# Doubled vias: a wrong series count and the common-cause ceiling

## Model and conventions

A die has $N$ connections between metal levels and works if all of them conduct. In the single layout each connection is one via. In the doubled layout each connection is two vias joining the same two metal lines. The premises are:

1. A via either conducts or is open, and one conducting via is enough to carry a connection.
2. Each connection is exposed to a shared cause, the event $S$, with probability $s=bp$. This event opens every via of that connection.
3. Via $k$ can also be opened by an individual cause, the event $I_k$, with probability $q=(1-b)p$.
4. All these events are mutually independent, within a connection and between connections.
5. Adding a via leaves $s$ and $q$ unchanged and creates no other way to fail.

Here $p=s+q$ is the sum of the two cause probabilities and $b$ is the shared fraction of it. We take $0<p<1$ and $0<b<1$, and treat $b=0$ and $b=1$ as limits.

The worked case has $N$ = 10⁷ connections made with Cu vias, $p$ = 10⁻⁹ and $b$ = 0.01. These are given conditions, and no material property of copper enters.

Via $k$ is open in the event $F_k=S\cup I_k$. A single-via connection therefore fails with probability

$$P_1=s+(1-s)q=p-b(1-b)p^2. \tag{1}$$

The **gain** of a layout whose connections fail with probability $P$ is $G=P_1/P$, so $G>1$ means an improvement.

By premise 4 the die yield is $Y=(1-P)^N$. Since $P\le-\ln(1-P)\le P/(1-P)$, the mean number of failed connections, $\lambda=NP$, differs from $-\ln Y$ by a fraction of at most $P$. All yields below are evaluated as

$$Y\simeq e^{-\lambda},\qquad \lambda=NP. \tag{2}$$

## The wrong attempt (do not reuse)

**The argument in this section is wrong, and so is its conclusion.** Its results carry the subscript w.

Doubling raises the number of physical vias to $2N$, here 2.0 × 10⁷. Each pair is exposed to one shared cause and two individual causes. Every via is counted as a connection that has to conduct, so a pair survives if none of the three events occurs:

$$1-P_{\mathrm w}=(1-s)(1-q)^2. \tag{W1}$$

Expanding gives

$$P_{\mathrm w}=s+(1-s)(2q-q^2)=(2-b)p+O(p^2). \tag{W2}$$

Dividing (1) by this result gives the gain

$$G_{\mathrm w}=\frac{P_1}{P_{\mathrm w}}\;\longrightarrow\;\frac{1}{2-b}\qquad(p\to0). \tag{W3}$$

**Wrong conclusion:** the gain is 0.503, so doubling makes failed connections about twice as frequent. The yield falls from 99.005% to 98.030%, and the second via should be left out.

## The symptom

The attempt says that a spare conducting path makes a connection worse, which the premises rule out. If the doubled connection is open, its first via is open. By premise 5 that via is open with the same probability $P_1$ as in the single layout. A valid result for the doubled connection must therefore satisfy

$$P\le P_1,\qquad G\ge1. \tag{3}$$

Subtracting (1) from (W2) gives instead

$$P_{\mathrm w}-P_1=(1-s)\,q\,(1-q)>0, \tag{4}$$

which violates (3) throughout the allowed range of $p$ and $b$.

The limit $b=0$ shows what was calculated. There (W1) gives the die yield $(1-p)^{2N}$, which is the yield of a chain of $2N$ single vias in series. The doubled die still has $N$ connections.

A check at $b=1$ would miss the mistake: there $q=0$, and the excess in (4) vanishes.

## The faulty line

The fault is in **(W1)**, which counts two physical vias as two series connections. Lines (W2) and (W3) follow from it by correct algebra.

Line (W1) requires both vias to conduct, so it assigns failure to the union $F_1\cup F_2$. By premise 1 the vias are in parallel, and failure is the intersection $F_1\cap F_2$. The four mutually exclusive states of a pair show where the two rules differ:

| State of the pair | Probability | Series rule (wrong) | Parallel rule |
|---|---|---|---|
| $S$ occurs | $s$ | fails | fails |
| No $S$, both vias conduct | $(1-s)(1-q)^2$ | works | works |
| No $S$, one open and one conducting | $2(1-s)q(1-q)$ | **fails** | **works** |
| No $S$, both vias open | $(1-s)q^2$ | fails | fails |

The slip books the third row, in which the spare via saves the connection, as a failure.

## The mended derivation

The doubled connection fails in the event

$$F_1\cap F_2=S\cup(I_1\cap I_2).$$

Adding the first and last rows of the table gives its probability:

$$P_2=s+(1-s)q^2=bp+(1-b)^2p^2(1-bp). \tag{5}$$

Since $q^2<q$, we have $P_2<P_1$, and (3) is satisfied. The series rule now applies one level up, to the $N$ connections of the die, through (2).

The same argument holds for $m$ parallel vias exposed to one shared cause. Either $S$ occurs, or it does not and all $m$ individual causes occur:

$$P_m=s+(1-s)q^m>s. \tag{6}$$

More vias shrink the second term and leave the first unchanged. The gain $G_m=P_1/P_m$ therefore rises with $m$ towards the **common-cause ceiling** $G_\infty$:

$$G_m<G_\infty=\frac{P_1}{bp}=\frac1b-(1-b)p<\frac1b. \tag{7}$$

To see how close two vias come to it, let $r$ be the ratio of the second term of (5) to the first. Then $P_2=bp(1+r)$, and

$$G_2=\frac{G_\infty}{1+r},\qquad r=\frac{(1-b)^2(1-bp)\,p}{b}<\frac pb. \tag{8}$$

For $p\ll b$, (7) and (8) give $G_2\simeq1/b$. In the opposite limit, $b\to0$ at fixed $p$, equations (1) and (5) give $G_2\to1/p$.

Equation (8) joins these two limits, as the plot of the gain against $b$ at fixed $p$ = 10⁻⁹ shows. For $b\gg p$, which includes the worked case, $G_2$ follows the ceiling $G_\infty\simeq1/b$; as $b$ decreases, it leaves the ceiling near $b=p$ and levels off at $1/p$ = 1.00 × 10⁹. The wrong gain $G_{\mathrm w}$ stays between 1/2 and 1, below the bound (3) for every $b<1$.

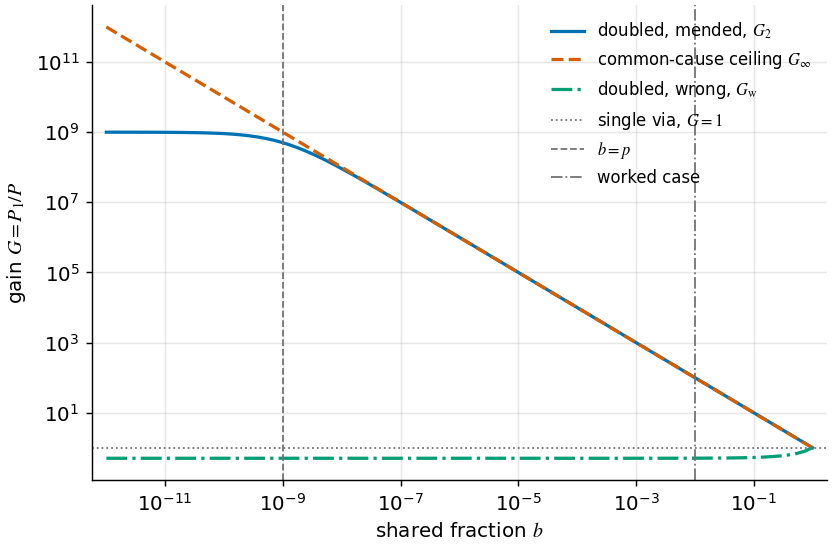

## Size of the error

The error in the failure probability is the third row of the state table:

$$P_{\mathrm w}-P_2=2(1-s)\,q\,(1-q). \tag{9}$$

This is twice the excess in (4), so $P_{\mathrm w}-P_1=P_1-P_2$. The slip gives the change in failure probability on doubling the right magnitude and the wrong sign. As a ratio, the error is

$$\frac{P_{\mathrm w}}{P_2}=\frac{G_2}{G_{\mathrm w}}\;\longrightarrow\;\frac{2-b}{b}\qquad(p\to0). \tag{10}$$

For the worked case, (1), (W2) and (5), each inserted in (2), give:

| Quantity | Single via | Doubled, wrong | Doubled, mended |
|---|---|---|---|
| Failure probability $P$ | 1.00 × 10⁻⁹ | 1.99 × 10⁻⁹ | 1.00 × 10⁻¹¹ |
| Failed connections per die, $\lambda$ | 0.0100 | 0.0199 | 1.00 × 10⁻⁴ |
| Gain $G$ | 1 | 0.503 | 99.99999 |
| Yield (%) | 99.005 | 98.030 | 99.990 |
| Yield loss (%) | 0.995 | 1.97 | 0.0100 |

The wrong attempt overstates the failure probability by a factor of 199 and the yield loss by a factor of 197. It predicts that doubling costs 0.975 percentage points of yield, whereas in this model doubling adds 0.985 points.

With $r$ = 9.80 × 10⁻⁸, two vias already reach the ceiling to within that fraction, and the gain lies just below $1/b$ = 100. By (6), a third via lowers the failure probability by a further fraction $(1-q)r/(1+r)$ = 9.80 × 10⁻⁸. Halving $b$ at fixed $p$ instead raises the gain of the doubled via to 200.